\section*{Writing a one through an access transistor: response to single changes}

\subsection*{Question}

A planar memory cell stores its level on a capacitor of constant capacitance $C_s$. The other plate is held at a fixed potential. An n-channel access transistor connects the storage node to the bitline. All voltages are measured from the grounded body. During the write the wordline is at $V_{PP}$ and the bitline is held at the array voltage $V_A$, with $V_{PP}=V_A=2.5$ V. The node starts at $V_0=0$, and the write lasts $t_w=5$ ns.

The model cell has these assumed parameters: threshold at zero source voltage $V_{T0}=0.7$ V, body-effect factor $n=1.2$, gain factor $\beta=50$ $\mu$A/V$^2$ and $C_s=30$ fF. The threshold at source voltage $V$ is $V_T=V_{T0}+(n-1)V$. Drift at constant mobility is the sole current taken into account, and the effective channel length is constant.

(a) Derive the node voltage $V(t)$ and find its value at the end of the write. [5 marks]

For each change below, all other quantities keep their original values. Predict the sign and size of the effect on the written level, first by reasoning and then by calculation. [3 marks each]

(b) The wordline is raised by $\delta=0.2$ V, while the bitline stays at $V_A$.

(c) The body-effect factor becomes $n'=1.3$.

(d) The storage capacitance is doubled.

(e) The write time is doubled.

(f) The node starts at $V_0'=0.5$ V.

\subsection*{Solution}

\paragraph{(a) The law and the reference level.}
At a point of the channel with potential $v$, the gate voltage in excess of threshold is
\begin{equation}
V_{PP}-v-V_T(v)=V_{PP}-V_{T0}-nv=n(V_m-v),
\qquad V_m=\frac{V_{PP}-V_{T0}}{n}.
\label{eq:ceiling}
\end{equation}
The mobile charge per area is the oxide capacitance per area $C_{ox}$ times this excess. It vanishes at $v=V_m$. Since $V_{T0}>0$ and $n>1$, $V_m$ lies below $V_{PP}=V_A$. The bitline end is therefore pinched off, and the transistor is saturated for every $V<V_m$.

With $\beta=\mu C_{ox}W/L$, where $\mu$ is the mobility, $W$ the channel width and $L$ its length, integration of the drift current along the channel gives
\begin{equation}
I=\beta\int_V^{V_m}n(V_m-v)\,dv=\frac{n\beta}{2}(V_m-V)^2.
\label{eq:current}
\end{equation}
In terms of the gate-to-source voltage $V_{GS}$, this is $I=(\beta/2n)(V_{GS}-V_T)^2$. If a gain factor $\beta_s$ is defined instead by $I=(\beta_s/2)(V_{GS}-V_T)^2$, then $\beta_s=\beta/n$, and $n\beta$ is replaced by $n^2\beta_s$ in what follows.

Let $u=V_m-V$ be the deficit and $u_0=V_m-V_0$ its initial value. The current charges the capacitor, so $C_s\,dV/dt=I$, or
\begin{equation}
\frac{du}{dt}=-ku^2,\qquad k=\frac{n\beta}{2C_s}.
\label{eq:ode}
\end{equation}
Division by $-u^2$ gives $d(1/u)/dt=k$. Hence $1/u=1/u_0+kt$, and
\begin{equation}
V_m-V(t)=\frac{V_m-V_0}{1+n\beta(V_m-V_0)t/(2C_s)}.
\label{eq:law}
\end{equation}
For $ku_0t\gg1$ the deficit tends to $1/(kt)$. The approach to $V_m$ is algebraic, and the coefficient of its tail does not depend on the starting level.

For $V_0=0$ it is convenient to define
\begin{equation}
x=kV_mt_w=\frac{\beta(V_{PP}-V_{T0})t_w}{2C_s},
\qquad V(t_w)=V_m\frac{x}{1+x}.
\label{eq:x}
\end{equation}
The numbers are $V_m=1.50$ V and $x=7.50$. The written level is $V(t_w)=1.32$ V, which leaves a deficit of $176$ mV.

Two deficits that start at $u_{01}$ and $u_{02}$ and share the same $k$ obey, by subtraction of their solutions,
\begin{equation}
u_1(t)-u_2(t)=\frac{u_{01}-u_{02}}{(1+ku_{01}t)(1+ku_{02}t)}.
\label{eq:difference}
\end{equation}
This relation serves parts (b) and (f).

\paragraph{(b) Higher wordline.}
\emph{Reasoning.} The ceiling $V_m$ rises by $\delta/n$, which is $167$ mV. The rate constant $k$ does not contain $V_{PP}$. The node starts farther below its ceiling, so by Eq.~(\ref{eq:difference}) its final deficit is larger too. The written level must rise, but by less than $\delta/n$.

\emph{Calculation.} The new value of $x$ is $x_b=k(V_m+\delta/n)t_w=8.33$. The gain in level is the rise of the ceiling minus the growth of the deficit:
\begin{equation}
\Delta V_b=\frac{\delta}{n}\left[1-\frac{1}{(1+x)(1+x_b)}\right].
\label{eq:wordline}
\end{equation}
This gives an increase of $165$ mV, to $1.49$ V. The transistor stays saturated as long as the new ceiling does not exceed $V_A$, which requires
\begin{equation}
\delta\le V_{T0}+(n-1)V_A=1.20\ \mathrm{V}.
\end{equation}
The applied change satisfies this condition.

\paragraph{(c) Stronger body effect.}
\emph{Reasoning.} A larger $n$ lowers the ceiling as $1/n$. It also raises $k$ in proportion to $n$. For a start at zero these two factors cancel in $x=kV_mt_w$, as the second form in Eq.~(\ref{eq:x}) shows. The node therefore reaches the same fraction of a lower ceiling. The written level must fall in the ratio $n/n'$.

\emph{Calculation.} The change is
\begin{equation}
\Delta V_c=-V(t_w)\left(1-\frac{n}{n'}\right).
\label{eq:body}
\end{equation}
The level falls by $102$ mV, to $1.22$ V. The deficit shrinks in the same ratio $n/n'$, although the level is lower: the deficit is measured from the new ceiling.

\paragraph{(d) Doubled storage capacitance.}
\emph{Reasoning.} The ceiling does not contain $C_s$. At each node voltage the current is unchanged, but the voltage rises half as fast. The effect on the level is that of halving the write time. The level must fall. Because the current decreases as the node rises, the first half of the original write contributes more than the second. The level therefore keeps more than half its original value, and the charge delivered must increase by a factor between 1 and 2.

\emph{Calculation.} Replacing $x$ by $x/2$ in Eq.~(\ref{eq:x}) gives
\begin{equation}
\frac{V_d}{V(t_w)}=\frac{1+x}{2+x},
\qquad
\frac{2C_sV_d}{C_sV(t_w)}=\frac{2(1+x)}{2+x}.
\label{eq:capacitance}
\end{equation}
The level falls by $139$ mV, to $1.18$ V. The delivered charge rises from $39.7$ fC to $71.1$ fC, a factor of $1.79$.

\paragraph{(e) Doubled write time.}
\emph{Reasoning.} More time raises the level towards the same ceiling. In the tail the deficit varies as $1/t$, so doubling the time would halve it. At finite time the constant term $1/u_0$ in $1/u$ does not double. The deficit therefore remains above half its former value, and the gain in level is less than half the former deficit.

\emph{Calculation.} Replacing $x$ by $2x$ gives
\begin{equation}
\frac{u(2t_w)}{u(t_w)}=\frac{1+x}{1+2x}=0.531.
\label{eq:time}
\end{equation}
The deficit falls to $93.8$ mV. The level rises by $82.7$ mV, to $1.41$ V.

An exponential with the same deficits at $t=0$ and $t=t_w$ would repeat its reduction factor $1/(1+x)$ in the second interval. Its deficit at $2t_w$ would be $V_m/(1+x)^2=20.8$ mV. The algebraic law leaves more, because $(1+x)^2>1+2x$.

\paragraph{(f) Higher starting level.}
\emph{Reasoning.} The ceiling and $k$ are unchanged. The node that starts higher stays higher, so the sign is positive. The node that starts lower draws more current and catches up. Both deficits approach the same tail $1/(kt)$, so the final gain must be smaller than the initial advantage.

\emph{Calculation.} Let $x_f=k(V_m-V_0')t_w=5$. Equation~(\ref{eq:difference}) gives
\begin{equation}
\Delta V_f=\frac{V_0'}{(1+x)(1+x_f)}.
\label{eq:start}
\end{equation}
The level rises by $9.80$ mV, to $1.33$ V. The fraction $0.0196$ of the initial advantage survives. At long times both factors in the denominator grow in proportion to $t$, so the remaining advantage falls as $1/t^2$, faster than the deficit itself.

\subsection*{Summary of answers}

\begin{center}
\begin{tabular}{llrr}
Part & Single change & Level (V) & Effect (mV)\\
\hline
(a) & reference & 1.32 & 0\\
(b) & wordline raised & 1.49 & $+$165\\
(c) & body-effect factor raised & 1.22 & $-$102\\
(d) & capacitance doubled & 1.18 & $-$139\\
(e) & write time doubled & 1.41 & $+$82.7\\
(f) & starting level raised & 1.33 & $+$9.80\\
\end{tabular}
\end{center}

These values belong to the model cell with the assumed parameters stated in the question.

The curve that starts at 0.5 V has almost joined the reference by the end of the write at $t_w$, whereas the curve for the raised wordline stays clearly above it. The figure shows the node voltage against time for the reference and for changes (b), (c), (d) and (f), each made with all other quantities at their original values. The answer to (e) is read from the reference curve at $2t_w=10$ ns.

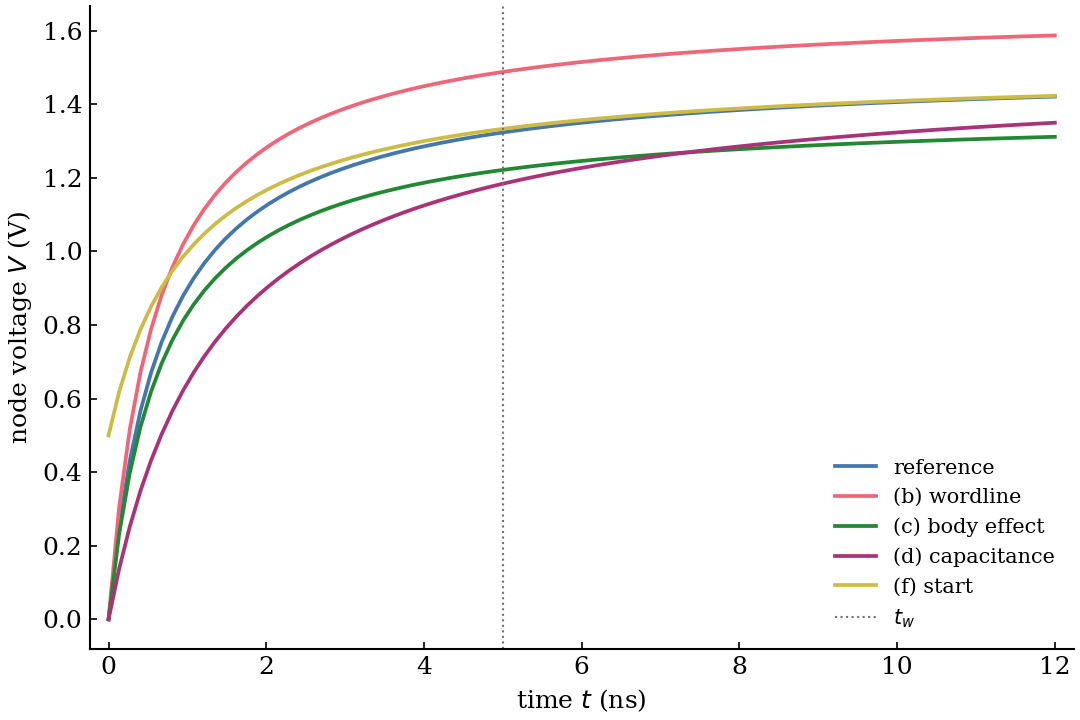

